# Bit-reversible Levesque–Verlet integration of an oxide melt

## Problem

A molecular-dynamics run follows a model silicon dioxide melt, the starting liquid for an amorphous gate oxide, in a periodic cubic box without a thermostat. The force calculation is divided among parallel processors. Each position component is stored as a $b$-bit integer, and forces are accumulated in fixed point, that is, as integer multiples of one force quantum. The entries marked "assumed" are parameters of the model, and the results that rest on them are the model's.

| Quantity | Symbol | Value |
|---|---|---|
| Number of atoms (one third Si, two thirds O) | $N$ | 3000 |
| Silicon mass, taken as a whole number | $m_{\mathrm{Si}}$ | 28 amu |
| Oxygen mass, taken as a whole number | $m_{\mathrm{O}}$ | 16 amu |
| Box edge (assumed) | $L$ | 3.6 nm |
| Cutoff of the pair force (assumed) | $r_c$ | 1.0 nm |
| Heat capacity per atom (assumed) | $c$ | 3 $k_B$ |
| Temperature | $T$ | 3000 K |
| Time step | $h$ | 1 fs |
| Length of the run | $t$ | 100 ns |
| Word length | $b$ | 32 bits |
| Allowed temperature rise from rounding | $\Delta T_{\max}$ | 0.1 K |

The atoms interact through pair forces that vanish beyond $r_c<L/2$. The force routine takes the integer nearest-image separation of a pair as its argument. It returns the same bits on every processor, and it reverses the sign of the force when the separation is reversed. Every pair within the cutoff is included at every step.

1. Construct an integer Verlet update in which each pair force is rounded before it is summed. Find the lattice spacing and the force quantum.
2. Show that the trajectory is independent of the order of summation, can be retraced bit for bit, and is periodic.
3. Show that the total momentum is conserved.
4. Carry out one step for an isolated group of one Si atom (1) and two O atoms (2, 3). Along one axis the pair forces $F_{12}$, $F_{13}$ and $F_{23}$ are 10.4, −3.3 and 6.7 force quanta. The previous and present coordinates of atom 1 lie 300 and 100 lattice units below the upper edge of the box.
5. Find the noise that rounding adds to the force, the heating that it causes, and the smallest word length that meets the temperature limit.

## Solution

Superscripts count time steps and subscripts label atoms. $F_{ij}$ is the force on atom $i$ from atom $j$. Equations are written for one Cartesian component and hold for each of the three.

### 1. The integer update

Adding the Taylor expansions of a coordinate one step forward and one step backward cancels the odd powers of $h$. Keeping terms through $h^2$ defines the Verlet rule

$$x_i^{n+1}=2x_i^n-x_i^{n-1}+h^2a_i^n,\qquad a_i=\frac{F_i}{m_i},\qquad F_i=\sum_j F_{ij}.$$

Divide the box edge into $M=2^b$ intervals of length $d=L/M$ and write $x=Xd$ with integer $X$. Reducing $X$ modulo $M$ then imposes the periodic boundary. The term $2X^n-X^{n-1}$ is already an integer, so the acceleration term is the one that needs rounding. This gives the Levesque–Verlet rule

$$X_i^{n+1}=2X_i^n-X_i^{n-1}+\mathcal R\!\left(\frac{h^2a_i^n}{d}\right)\pmod M. \tag{1}$$

We round to the nearest integer, with ties going away from zero:

$$\mathcal R(u)=\operatorname{sgn}(u)\left\lfloor |u|+\tfrac12\right\rfloor,\qquad \mathcal R(-u)=-\mathcal R(u).$$

In Eq. (1), one lattice unit corresponds to a force $m_id/h^2$, which differs between silicon and oxygen. To give both partners of a pair equal and opposite rounded forces, we need a quantum that they share.

Write the masses as $m_i=w_i\mu$, with $\mu$ = 4 amu, $w_{\mathrm{Si}}=7$ and $w_{\mathrm{O}}=4$. Their least common multiple is $m_*$ = 112 amu. The ratios $k_i=m_*/m_i$ are then integers, $k_{\mathrm{Si}}=4$ and $k_{\mathrm{O}}=7$. Define the force quantum, the integer pair force and its sum:

$$f_0=\frac{m_*d}{h^2},\qquad Q_{ij}=\mathcal R\!\left(\frac{F_{ij}}{f_0}\right),\qquad S_i=\sum_jQ_{ij}. \tag{2}$$

Since $h^2a_i/d=k_iF_i/f_0$, replacing $F_i/f_0$ by $S_i$ gives the update with pairwise rounding:

$$X_i^{n+1}=2X_i^n-X_i^{n-1}+k_iS_i^n\pmod M. \tag{3}$$

With $b$ = 32, the lattice spacing is $d=L/2^b$ = 8.38 × 10⁻¹⁹ m. With $m_*$ = 1.86 × 10⁻²⁵ kg and $h$ = 1.00 × 10⁻¹⁵ s, the force quantum is

$f_0=m_*d/h^2$ = 1.56 × 10⁻¹³ N = 9.73 × 10⁻⁵ eV/Å.

### 2. Order of summation, reversal and periodicity

**Order of summation.** Each $Q_{ij}$ is fixed by the integer positions. Addition modulo $M$ is associative and commutative, so any division of the pairs among processors, summed in any order, gives the same $S_i$ modulo $M$. Equation (3) needs no more than this residue. A $b$-bit accumulator that wraps around on overflow therefore gives the correct new position even when a partial sum overflows.

**Reversal.** Collect all $3N$ coordinates in a vector $X$, and call the integer force term $G(X)$. Equations (1) and (3) both have the form

$$X^{n+1}+X^{n-1}=2X^n+G(X^n)\pmod M. \tag{4}$$

This equation is unchanged when $n+1$ and $n-1$ are exchanged. Solving it for the earlier position gives

$$X^{n-1}=2X^n-X^{n+1}+G(X^n)\pmod M. \tag{5}$$

The backward step evaluates $G$ at the same positions as the forward step and so obtains the same integers. The rounding itself never has to be undone.

The state of the system is a pair of successive configurations $(A,B)$, and one step is the map

$$\Phi(A,B)=\bigl(B,\;2B-A+G(B)\bigr).$$

If $\Phi(A,B)=(B,C)$, Eq. (5) says that $\Phi(C,B)=(B,A)$. With the swap $\Sigma(A,B)=(B,A)$, this reads $\Phi^{-1}=\Sigma\Phi\Sigma$. Two swaps cancel, so

$$\Phi^{-n}=\Sigma\,\Phi^n\,\Sigma .$$

To retrace $n$ steps, swap the two stored configurations, run the same update $n$ times, and swap again. Every bit of the initial state is recovered.

**Periodicity.** A state consists of $6N$ words, or $6Nb$ = 576000 bits. The state set is finite, with $2^{6Nb}$ members, and the invertible map $\Phi$ is a permutation of it.

An orbit starting from a state $s$ must therefore repeat a state: $\Phi^p s=\Phi^q s$ for some $0\le p<q\le 2^{6Nb}$. Applying $\Phi^{-p}$ gives $s=\Phi^{q-p}s$. Every orbit thus returns to its own starting state, with a period of at most $2^{6Nb}$ steps.

### 3. Momentum

Take the nearest-image separation as the residue of $X_i-X_j$ in the range $[-M/2,\,M/2)$. Exchanging $i$ and $j$ reverses its sign, except at the value $-M/2$. That value means a distance of at least $L/2>r_c$, where the force vanishes. The force routine and $\mathcal R$ are both odd, so

$$Q_{ji}=-Q_{ij},\qquad \sum_iS_i=0 .$$

Let $V_i^{n+1/2}$ be the residue of $X_i^{n+1}-X_i^n$ in the same signed range. The velocity is $V_id/h$, and the total momentum is

$$P=\frac{\mu d}{h}\,\Pi,\qquad \Pi=\sum_iw_iV_i .$$

Equation (3) gives $V_i^{n+1/2}=V_i^{n-1/2}+k_iS_i^n$ modulo $M$. Suppose that the right-hand side stays within the signed range, which means that no atom moves half a box edge in one step. The relation then holds between ordinary integers. Because $w_ik_i=m_*/\mu$ is the same for both species,

$$\Pi^{n+1/2}-\Pi^{n-1/2}=\sum_iw_ik_iS_i^n=\frac{m_*}{\mu}\sum_iS_i^n=0. \tag{6}$$

The momentum is conserved exactly. Without the condition on the step length, $\Pi$ is still conserved modulo $M$.

By classical equipartition, the root-mean-square step of an oxygen atom along one axis is $h\sqrt{k_BT/m_{\mathrm O}}$ = 1.25 × 10⁻¹² m. Half the box edge is 1440 times this length.

### 4. One step by hand

Rounding the three pair forces gives $Q_{12}$ = 10, $Q_{13}$ = -3 and $Q_{23}$ = 7. By antisymmetry the sums are

$$S_1=Q_{12}+Q_{13},\qquad S_2=-Q_{12}+Q_{23},\qquad S_3=-Q_{13}-Q_{23}.$$

The table compares the increments of $V_i$ from Eq. (3) with those from Eq. (1), which rounds once per atom.

| Atom | $w_i$ | $k_i$ | $F_i/f_0$ | $S_i$ | Eq. (3): $k_iS_i$ | Eq. (1): $\mathcal R(k_iF_i/f_0)$ |
|---|---|---|---|---|---|---|
| 1 (Si) | 7 | 4 | 7.1 | 7 | 28 | 28 |
| 2 (O) | 4 | 7 | -3.7 | -3 | -21 | -26 |
| 3 (O) | 4 | 7 | -3.4 | -4 | -28 | -24 |

With Eq. (3), the silicon atom changes $\Pi$ by 196 and the two oxygen atoms change it by -196, so the total change is zero. With Eq. (1), the weighted increments add to -4, a momentum change of −2.23 × 10⁻²⁹ kg m/s. Both rules are reversible, so this example shows that reversibility does not imply momentum conservation.

Atom 1 has $X^{n-1}=M-$ 300 and $X^n=M-$ 100. The forward step, Eq. (3), gives

$X^{n+1}$ = 2($M$ − 100) − ($M$ − 300) + 28 = $M$ + 128.

The atom crosses the boundary and is stored at 128. The backward step, Eq. (5), gives

$X^{n-1}$ = 2($M$ − 100) − 128 + 28 = 2$M$ − 300.

Modulo $M$, this is the coordinate from which the step began.

### 5. Noise, heating and word length

**Noise model.** Write each rounding as $\mathcal R(u)=u+\varepsilon$. The errors are fixed by the positions, but to estimate their effect on a forward run we adopt a statistical premise. Each $\varepsilon$ is uniform on $[-\tfrac12,\tfrac12]$. Errors of different pairs, components and steps are independent, apart from $\varepsilon_{ji}=-\varepsilon_{ij}$. They are also uncorrelated with the unrounded force and the preceding displacement. Then

$$\langle\varepsilon\rangle=0,\qquad \langle\varepsilon^2\rangle=\int_{-1/2}^{1/2}\varepsilon^2\,d\varepsilon=\frac1{12}.$$

The single rounding in Eq. (1) adds an acceleration $\varepsilon d/h^2$. The variances per component of the acceleration and of the force are therefore

$$\sigma_a^2=\frac{d^2}{12h^4},\qquad m_i^2\sigma_a^2=\frac{m_i^2d^2}{12h^4}. \tag{7}$$

In Eq. (3), atom $i$ instead feels the extra force $\eta_i=f_0\sum_j\varepsilon_{ij}$, with one term for each neighbour inside the cutoff. Independent variances add, so a mean of $z$ neighbours gives

$$\sigma_F^2=\frac{zf_0^2}{12}=z\,k_i^2\,\frac{m_i^2d^2}{12h^4}. \tag{8}$$

Taking the other atoms as uniformly distributed around an atom of either species,

$z=(N-1)\,\dfrac{4\pi r_c^3}{3L^3}$ = 269.

Equation (7) gives $\sigma_a$ = 2.42 × 10¹¹ m/s², which for oxygen is a force noise of 6.43 × 10⁻¹⁵ N. Equation (8) gives $\sigma_F$ = 7.38 × 10⁻¹³ N. For oxygen, the pairwise rule thus conserves momentum at the price of a noise amplitude that is larger by the factor $k_{\mathrm O}\sqrt z$ = 115.

**Work done by the noise.** In coordinates continued across the periodic boundary, Eq. (3) is

$$m\,\frac{x^{n+1}-2x^n+x^{n-1}}{h^2}=F^n+\eta^n. \tag{9}$$

Define $v^{n+1/2}=(x^{n+1}-x^n)/h$ and multiply Eq. (9) by $(x^{n+1}-x^{n-1})/2$. The left side becomes a change of kinetic energy:

$$\frac m2\left[(v^{n+1/2})^2-(v^{n-1/2})^2\right]=(F^n+\eta^n)\,\frac{x^{n+1}-x^{n-1}}{2}.$$

The part proportional to $\eta^n$ on the right is the work $W$ of the rounding force. Eliminating $x^{n+1}$ with Eq. (9) gives

$$W=\eta^n\left[x^n-x^{n-1}+\frac{h^2}{2m}\left(F^n+\eta^n\right)\right].$$

Under the noise premise, every term except the one in $(\eta^n)^2$ averages to zero. The mean work per step and component is

$$\langle W\rangle=\frac{h^2\sigma_F^2}{2m}. \tag{10}$$

This involves the variance of one atom's own noise, so the opposite errors of two partners do not cancel in it.

**Temperature rise.** The average of $1/m_i$ over the atoms is $\bar k/m_*$, where $\bar k=\tfrac13\cdot4+\tfrac23\cdot7=6$. Summed over three components, the mean work per atom and step is

$3h^2\sigma_F^2\bar k/(2m_*)$ = 2.64 × 10⁻²⁹ J.

The run has $t/h$ = 1.00 × 10⁸ steps. We define the temperature rise from rounding as the accumulated work per atom divided by the constant heat capacity $c$. Inserting Eq. (8) and $f_0=m_*L/(2^bh^2)$ gives

$$\Delta T=\frac th\,\frac{3h^2\sigma_F^2\,\bar k}{2m_*c}=\frac{z\,\bar k\,m_*L^2\,t}{8\,c\,h^3\,4^{b}}. \tag{11}$$

The units are $\mathrm{kg\,m^2\,s}/(\mathrm{J\,K^{-1}\,s^3})=\mathrm K$. With $b$ = 32, the heating rate is 0.637 K/ns and $\Delta T$ = 63.7 K. This exceeds the limit of 0.1 K, although the run is bit-reversible and conserves momentum.

**Word length.** Each added bit divides $\Delta T$ by 4. Solving $\Delta T\le\Delta T_{\max}$ for $b$ gives

$$b\ge\frac12\log_2\frac{z\,\bar k\,m_*L^2\,t}{8\,c\,h^3\,\Delta T_{\max}}. \tag{12}$$

The right-hand side is 36.66, so the smallest sufficient word length is 37 bits.

| $b$ | $d$ (m) | $f_0$ (N) | $\Delta T$ (K) |
|---|---|---|---|
| 32 | 8.38 × 10⁻¹⁹ | 1.56 × 10⁻¹³ | 63.7 |
| 36 | 5.24 × 10⁻²⁰ | 9.74 × 10⁻¹⁵ | 0.249 |
| 37 | 2.62 × 10⁻²⁰ | 4.87 × 10⁻¹⁵ | 0.0622 |

At fixed $b$ and $t$, Eq. (11) scales as $h^{-3}$. Halving the time step multiplies the force quantum by 4 and the heating by 8. It adds $3/2$ to the bound in Eq. (12), and the requirement becomes 39 bits.

The temperature rise $\Delta T$ from Eq. (11) is plotted on a logarithmic scale against the word length $b$, treated as continuous, for a run of 100 ns with time steps of 1 fs and 0.5 fs. The two lines are parallel, each falling by a factor of 4 per bit. They cross the limit of 0.1 K at $b$ = 36.66 and 38.16, and the next whole number above each crossing is the smallest sufficient word length.

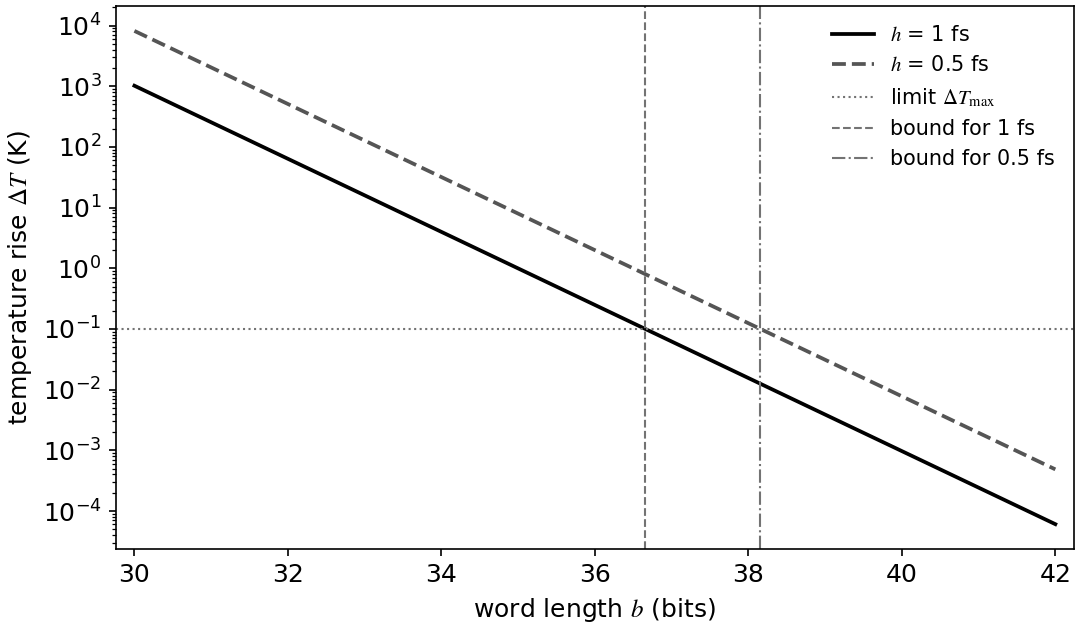

For the stated step of 1 fs, the model melt needs **37 bits per coordinate**, which under the noise premise gives a temperature rise from rounding of **0.0622 K** in 100 ns.